**Lecturer:** Take a rotor with angle $\phi$, period $2\pi$, and

$$H = F p^2 + \frac V2\,(1-\cos N\phi),\qquad p=-i\,\frac{d}{d\phi}.$$

Here $F$ and $V$ are positive energies, $N$ is a positive integer, and wavefunctions are single-valued on the circle. Hold $N$ and the level number $v=0,1,2,\dots$ fixed while $V/F\to\infty$. The claim is

$$E_v = N\sqrt{FV}\left(v+\tfrac12\right)-\frac{N^2F}{16}\,(2v^2+2v+1)+O\!\left(F\sqrt{F/V}\right).$$

**Student:** You want to expand the cosine. In which small parameter? The angle is a variable, not a parameter.

**Lecturer:** Rescaling the angle produces the parameter. Near $\phi=0$ the potential begins with $VN^2\phi^2/4$. Define

$$\Omega=N\sqrt{FV},\qquad \phi=\lambda x,\qquad \lambda^2=\frac{2F}{\Omega},\qquad g=N^2\lambda^2=2N\sqrt{F/V}.$$

The kinetic term becomes $-(F/\lambda^2)\,d^2/dx^2=-(\Omega/2)\,d^2/dx^2$. Since $V/(2\Omega)=1/g$ and $N\phi=\sqrt g\,x$,

$$\frac{H}{\Omega}=-\frac12\frac{d^2}{dx^2}+\frac{1-\cos(\sqrt g\,x)}{g}
=\underbrace{-\frac12\frac{d^2}{dx^2}+\frac{x^2}{2}}_{h_0}-\frac{g\,x^4}{4!}+\frac{g^2x^6}{6!}-\cdots$$

High barriers mean $g\to0$. The operator $h_0$ on the line has the eigenvalues $v+\tfrac12$, which gives the first term of the claim.

**Student:** Then the quartic term has to be averaged over an oscillator state. Show me that average.

**Lecturer:** Write $x=(a+a^\dagger)/\sqrt2$ with $[a,a^\dagger]=1$. Acting twice on the normalised state $|v\rangle$ gives

$$x^2|v\rangle=\tfrac12\left[\sqrt{v(v-1)}\,|v-2\rangle+(2v+1)|v\rangle+\sqrt{(v+1)(v+2)}\,|v+2\rangle\right].$$

The three states are orthogonal, so $\langle x^4\rangle$ is the squared norm of this vector:

$$\langle x^4\rangle=\tfrac14\left[v(v-1)+(2v+1)^2+(v+1)(v+2)\right]=\tfrac34\,(2v^2+2v+1).$$

The eigenvalues of $h_0$ are nondegenerate, so the coefficient of $g$ in the energy is

$$e_1=-\frac{\langle x^4\rangle}{4!}=-\frac{2v^2+2v+1}{32}.$$

Multiplication by $\Omega g=2N^2F$ gives the shift $-(N^2F/16)(2v^2+2v+1)$.

**Student:** I object. The quartic term is negative and unbounded, so $h_0-gx^4/4!$ is unbounded below on the line. You are computing levels of an operator that has no ground state.

**Lecturer:** The truncated operator supplies a trial function, and the full cosine judges it. Let $\psi_0$ be the oscillator state $v$, and let $\psi_1$ solve

$$\left(h_0-v-\tfrac12\right)\psi_1=\left(\frac{x^4}{4!}+e_1\right)\psi_0 .$$

The right side is orthogonal to $\psi_0$ by the choice of $e_1$. It is a finite sum of oscillator states, so dividing each component by its energy difference gives $\psi_1$ as a polynomial times $e^{-x^2/2}$. For $v=0$, for instance, $\psi_1=(x^4/96+x^2/32)\,\psi_0$.

Set $\Psi=\psi_0+g\psi_1$ and $e=v+\tfrac12+g\,e_1$. The terms of order $1$ and $g$ cancel, which leaves

$$\left(\frac H\Omega-e\right)\Psi=-g^2\left(\frac{x^4}{4!}+e_1\right)\psi_1+\rho(x)\,\Psi,\qquad 0\le\rho(x)\le\frac{g^2x^6}{6!}.$$

The bound on $\rho$ is Taylor's bound for the cosine and holds for every real $x$. Polynomials times a Gaussian have finite norm, so the right side has norm at most $C_v\,g^2$ for $g\le1$, with $C_v$ independent of $g$.

**Student:** $\Psi$ lives on the line, not on the circle.

**Lecturer:** Multiply it by a smooth cutoff that equals 1 for $|\phi|<\pi/(2N)$ and vanishes for $|\phi|>3\pi/(4N)$. Derivatives of the cutoff act where $|x|\ge\pi/(2\sqrt g)$. There $\Psi$ is bounded by a polynomial in $x$ times $e^{-x^2/2}$, so the extra terms vanish faster than any power of $g$. The norm of the cut function tends to 1.

The spectral theorem for a self-adjoint operator now applies: if $\|(H/\Omega-e)\Psi\|\le\delta\|\Psi\|$, the spectrum has a point within $\delta$ of $e$. On the circle the spectrum is discrete, so this point is an eigenvalue, and $\delta=O(g^2)$.

**Student:** One eigenvalue, but there are $N$ wells. Which level did you find?

**Lecturer:** Rotation by $2\pi/N$ commutes with $H$ and splits the states into $N$ symmetry sectors. Copy the cut function into every well, with the phases of one sector. The copies do not overlap, so the ratio of residual to norm is unchanged. Each sector therefore has an eigenvalue within $O(g^2)$ of $e$, which makes at least $N$ in all.

The harmonic-approximation theorem supplies the count. Its conditions are a smooth potential on the circle with finitely many minima of equal depth, each with positive curvature. It states that, as $g\to0$, the ordered eigenvalues of $H/\Omega$ tend to the ordered list in which each $v+\tfrac12$ occurs once per well. Hence exactly $N$ eigenvalues tend to $v+\tfrac12$, and they are the ones just found. The label $E_v$ stands for this group of $N$ levels, and all of them share the expansion.

**Student:** And the error in energy units?

**Lecturer:** It is $O(\Omega g^2)$, with

$$\Omega g^2=4N^3F\sqrt{F/V}.$$

At fixed $N$ this is the stated remainder. The sextic term in first order and the quartic term in second order both carry $g^2$, so neither alters the term proportional to $F$.

**Student:** My tables list Mathieu characteristic values. Does your formula agree with their form?

**Lecturer:** Use the convention $y''(z)+(a-2q\cos2z)\,y=0$ with $q>0$, and put $N\phi=2z+\pi$. Then $\cos N\phi=-\cos2z$ and $d^2/d\phi^2=(N^2/4)\,d^2/dz^2$. Multiplying the eigenvalue equation by $4/(N^2F)$ and comparing terms gives

$$q=\frac{V}{N^2F},\qquad a=\frac{4E}{N^2F}-2q.$$

With $s=2v+1$ we have $2v^2+2v+1=(s^2+1)/2$. Inserting $E_v$ yields

$$a=-2q+2s\sqrt q-\frac{s^2+1}{8}+O(q^{-1/2}).$$

**Student:** What does this say about the spacing of the levels?

**Lecturer:** Define the anharmonicity as the change between successive spacings, $A_v=E_{v+2}-2E_{v+1}+E_v$. The harmonic term is linear in $v$ and drops out. The second difference of $2v^2+2v+1$ is 4, so

$$A_v=-\frac{N^2F}{4}+O\!\left(F\sqrt{F/V}\right).$$

**Student:** So raising the barrier leaves the anharmonicity unchanged?

**Lecturer:** It leaves the leading term unchanged. The remainder can depend on $V$. At fixed $F$ and $N$, the anharmonicity tends to $-N^2F/4$ as $V\to\infty$.

**Student:** Put numbers in. Take an aluminium transmon with $E_J/E_C=$ 50.

**Lecturer:** Model it as one Josephson junction shunted by a capacitance, with zero offset charge. Let $\phi$ be the phase difference and $p$ the number of Cooper pairs transferred. With $E_C=e^2/(2C)$, where $C$ is the total capacitance, and the energy zero at the potential minimum,

$$H=4E_C\,p^2+E_J(1-\cos\phi).$$

The metal enters this model through $E_J$ and $E_C$ alone. Comparison gives $N=1$, $F=4E_C$ and $V=2E_J$, hence

$$\Omega=\sqrt{8E_JE_C},\qquad E_1-E_0\approx\sqrt{8E_JE_C}-E_C,\qquad A_0\approx-E_C.$$

I assume $E_C/h=$ 0.25 GHz, so the frequencies below are the model's. The expansion parameter is $g=$ 0.400, the Mathieu parameter is $q=$ 25, and $\Omega/h=$ 5 GHz.

**Student:** I want a check that does not expand the cosine.

**Lecturer:** Use the states $e^{in\phi}$ with integer $n$. The diagonal elements are $4E_Cn^2+E_J$, and neighbouring states are coupled by $-E_J/2$. Diagonalising this matrix for $|n|\le$ 20 gives the last column.

| Quantity divided by $h$ | Expansion (GHz) | Diagonalisation (GHz) |
|---|---|---|
| $E_1-E_0$ | 4.750 | 4.735 |
| $E_2-E_1$ | 4.500 | 4.448 |
| $A_0$ | −0.2500 | −0.2873 |

**Student:** The anharmonicities differ.

**Lecturer:** The diagonalised one is larger in magnitude, by 14.9 percent of $E_C$. That difference is the remainder of the expansion at this value of $g$. For the first spacing the two columns differ by 0.306 percent.

$E_J/E_C$ is now varied, at zero offset charge and with the matrix kept at $|n|\le$ 20, and the anharmonicity $A_0$ is plotted in units of $E_C$. The diagonalised value lies below the expansion's constant $-E_C$ and approaches it as the ratio grows.

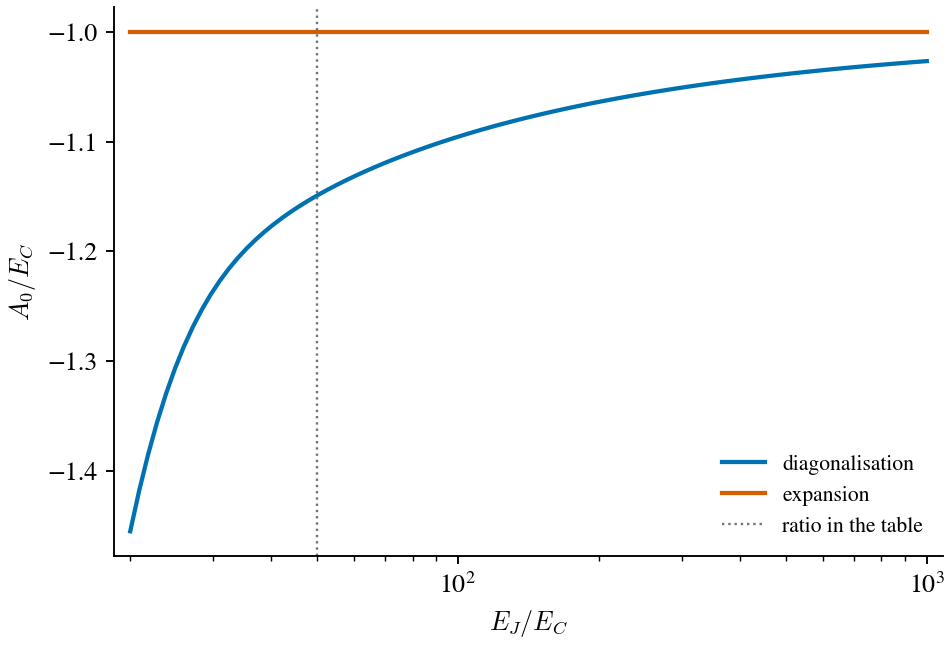

